RANDOM FIELD FROM B-SITE CHARGE DISORDER: THE TWO-NEIGHBOUR MODEL

Result

In (1−x)Pb(Mg1/3Nb2/3)O3–xPbTiO3 the B site holds Mg, Nb or Ti. If each site is filled independently, the electric field at a B site has zero mean, and each Cartesian component α has the variance

⟨E_α²⟩ = σ² e² S₄ / [3 (4π ε₀ ε)²],  σ² = 2(1−x),  S₄ = Σ R⁻⁴.

The sum runs over all B sites except the one where the field is taken. Two neighbours and nine configurations are enough to obtain the same structure by counting. This page solves that small model first and then extends it to the full lattice.

1. Premises and conventions

- The B sites form a simple cubic lattice with spacing a. The model assumes a = 0.4 nm.
- The ions are point charges Ze. The assumed formal charges are Z = 2 for Mg, 5 for Nb and 4 for Ti.
- A uniform relative permittivity ε, independent of the occupation, screens all charges. The model assumes ε = 10.
- All ions stay at their ideal positions. The Pb and O ions together with the mean B charge form a neutral periodic crystal with inversion symmetry about every B site, and no macroscopic field is applied. This average crystal therefore gives no field at a B site.
- The symbol x is the PbTiO3 content, between 0 and 1. The numerical example uses x = 0.1.

The site probabilities are

p(Mg) = (1−x)/3,  p(Nb) = 2(1−x)/3,  p(Ti) = x.

The mean charge number is 4 at every x:

(1−x)(2/3 + 10/3) + 4x = 4.

The deviations δZ = Z − 4 are thus −2 for Mg, +1 for Nb and 0 for Ti. Their variance is

σ² = 4(1−x)/3 + 2(1−x)/3 = 2(1−x).

Titanium carries the mean charge, so in this model it acts as a diluent of the charge disorder.

2. The smallest model: one probe site, two neighbours

Put the probe site at the origin and one B site at each of the positions +a and −a on the x axis. Call their charge numbers Z₊ and Z₋. A positive charge at +a pushes the field at the origin towards −x, and one at −a pushes it towards +x. Hence

E_x = E₁ (Z₋ − Z₊),  E₁ = e / (4π ε₀ ε a²).

With the assumed parameters, E₁ = 0.900 V/nm.

Two sites with three species have nine configurations. They give four values of |E_x|:

Pair | |E_x|/E₁ | |E_x| in V/nm | probability, both orders | value at x = 0.1
equal species | 0 | 0 | 5(1−x)²/9 + x² | 0.460
Nb and Ti | 1 | 0.900 | 4x(1−x)/3 | 0.120
Mg and Ti | 2 | 1.80 | 2x(1−x)/3 | 0.0600
Mg and Nb | 3 | 2.70 | 4(1−x)²/9 | 0.360

Exchanging the two ions reverses the field without changing the probability, so the mean field is zero. The variance follows by weighting the squares:

⟨E_x²⟩/E₁² = 1·4x(1−x)/3 + 4·2x(1−x)/3 + 9·4(1−x)²/9
= 4x(1−x) + 4(1−x)²
= 4(1−x)
= 2σ².

At x = 0.1 the root-mean-square field of the pair is 1.71 V/nm. The Mg–Nb pairs supply the fraction 4(1−x)²/[4(1−x)] = 1−x of the variance.

3. What the pair says about three species

For two independent sites, ⟨(Z₋ − Z₊)²⟩ = 2σ². Writing the left side as a sum over unlike pairs gives a formula for any number of species:

σ² = Σ_{i<j} p_i p_j (Z_i − Z_j)².

With two species at fractions f and 1−f, it reduces to

σ² = f(1−f)(ΔZ)².

Here f is a site fraction, not the PbTiO3 content x. At x = 0 the B site holds Mg at f = 1/3 and Nb at 2/3, with ΔZ = 3. The two-species formula then gives (1/3)(2/3)·9 = 2, in agreement with 2(1−x). Inserting the PbTiO3 content for f would wrongly give zero at x = 0.

4. From two neighbours to the lattice

Let R run over the positions of all other B sites relative to the probe. The field is

E = −[e/(4π ε₀ ε)] Σ δZ(R) R/R³.

Squaring one component produces products δZ(R)δZ(R′). For independent sites the products with R ≠ R′ average to zero, which leaves

⟨E_α²⟩ = [e/(4π ε₀ ε)]² σ² Σ R_α²/R⁶.

Cubic symmetry makes the sum equal for the three components. Since R_x² + R_y² + R_z² = R², each sum is S₄/3. This is the origin of the factor 1/3.

Check with six neighbours. The nearest shell has S₄ = 6/a⁴, so S₄/3 = 2/a⁴, and the variance is 2σ²E₁². This equals the pair result because the four neighbours on the y and z axes produce no x component at the origin. The two-site model is therefore one component of the six-site model.

All neighbours. Write S₄ = A/a⁴, where A is the sum of |n|⁻⁴ over all nonzero integer vectors n. The number of sites in a shell of fixed thickness grows as R², so the sum converges absolutely. To evaluate it, use

|n|⁻⁴ = π² ∫₀^∞ t exp(−π n² t) dt

and define θ(t) = Σ exp(−π m² t) over all integers m. Poisson summation gives θ(t) = t^(−1/2) θ(1/t), which maps the part of the integral below t = 1 onto the part above it:

A = π² { 3/2 + ∫₁^∞ (t + t^(−3/2)) [θ(t)³ − 1] dt } = 16.532.

Comparison at x = 0.1:

Model | ⟨E_x²⟩/(σ²E₁²) | rms E_x in V/nm
two neighbours | 2 | 1.71
six neighbours | 2 | 1.71
full lattice | A/3 = 5.51 | 2.83

The pair contains the fraction 6/A = 0.363 of the lattice variance. Both models have the same dependence on composition, charge, permittivity and spacing; they differ by the geometric sum. The rms field scales as √(1−x) and vanishes at x = 1, where every B site holds Ti.

5. Chemical order in the same small model

Now divide the B sites into two alternating sublattices, as in rock salt. Keep the overall composition fixed and fill them as follows:

- Sublattice I: Nb with probability 1−x, Ti with probability x.
- Sublattice II: Mg with probability 2(1−x)/3, Nb with probability (1−x)/3, Ti with probability x.

Within each sublattice the choices are independent. The mean charge numbers are 5−x on I and 3+x on II. The variances about these means are

σ_I² = x(1−x),
σ_II² = 3(1−x) − (1−x)² = (1−x)(2+x).

The two neighbours at ±a belong to the same sublattice, opposite to that of the probe. Their common mean cancels in Z₋ − Z₊. Averaging over probes on I and II gives

⟨E_x²⟩/E₁² = σ_I² + σ_II² = 2(1−x²).

The independent filling gave 4(1−x). The ratio is (1+x)/2, which is 0.550 at x = 0.1 and 1/2 at x = 0.

The full lattice has the same ratio. The alternating mean charges have inversion symmetry about each B site and give no field there. The remaining deviations are independent, and averaging over the two kinds of probe weights both sublattices equally in S₄. Thus σ² is replaced by

(σ_I² + σ_II²)/2 = 1 − x².

The rms field at x = 0.1 falls from 2.83 to 2.10 V/nm.

The plot below shows the rms field of the full lattice against x for both fillings, with a = 0.4 nm and ε = 10 held fixed. Order lowers the field most at x = 0, and the two curves approach each other until both reach zero at x = 1. At small x the field of the ordered crystal hardly changes with composition, whereas that of the independent filling falls from the start.

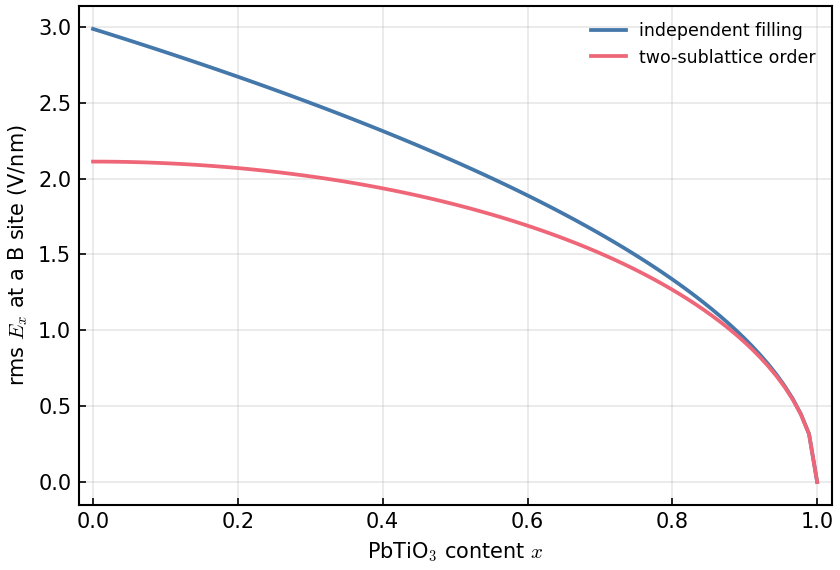

6. Spectrum and short-range order

Return to equivalent sites and consider the field fluctuation as a function of position. Use the transform E(q) = ∫ E(r) exp(−iq·r) d³r. The field is minus the gradient of a potential, and Gauss's law fixes its size:

E(q) = −i q ρ(q) / (ε₀ ε q²),  ρ(q) = e Σ_j δZ_j exp(−iq·R_j).

Every Fourier component is parallel to q, so the field is longitudinal. For N sites define

S(q) = ⟨|Σ_j δZ_j exp(−iq·R_j)|²⟩/N.

Then, for q ≠ 0,

⟨|E(q)|²⟩ = N e² S(q) / (ε₀² ε² q²).

Independent filling gives the flat S(q) = σ². The spectrum is then proportional to 1/q².

This statement concerns the continuous field. Values recorded at B sites alone combine all wavevectors q + G, where G is a reciprocal lattice vector. Each contribution is parallel to its own q + G, so their sum need not be parallel to q.

For short-range order, let nearest neighbours have the correlation ⟨δZ δZ′⟩ = c₁σ², and let more distant sites be uncorrelated. Then

S(q) = σ² [1 + 2c₁ (cos q_x a + cos q_y a + cos q_z a)].

Because S(q) cannot be negative, c₁ lies between −1/6 and 1/6. Unlike deviations on adjacent sites mean c₁ < 0, and the long-wavelength value S(q→0) = σ²(1 + 6c₁) is lowered.

The field variance at a B site is lowered too. Each correlated pair R, R′ = R + d adds a term with the sign of c₁ R·R′, where |d| = a. Since R ≥ a,

R·R′ = R² + R·d ≥ R² − aR ≥ 0.

Equality throughout requires R′ = 0, which is the excluded probe site. All terms in the sum therefore have the sign of c₁. Alternation of the charges (c₁ < 0) reduces the random field, while clustering of like deviations (c₁ > 0) increases it.

7. Recipe for another composition

1. List the site fractions p_i and charge numbers Z_i, and check that the fractions add to 1.
2. Compute σ² from the unlike pairs in section 3.
3. For independent filling, multiply σ²E₁² by A/3 to obtain the variance of one field component at a B site.
4. For two-sublattice order with equal numbers of sites, replace σ² by the mean of the two sublattice variances.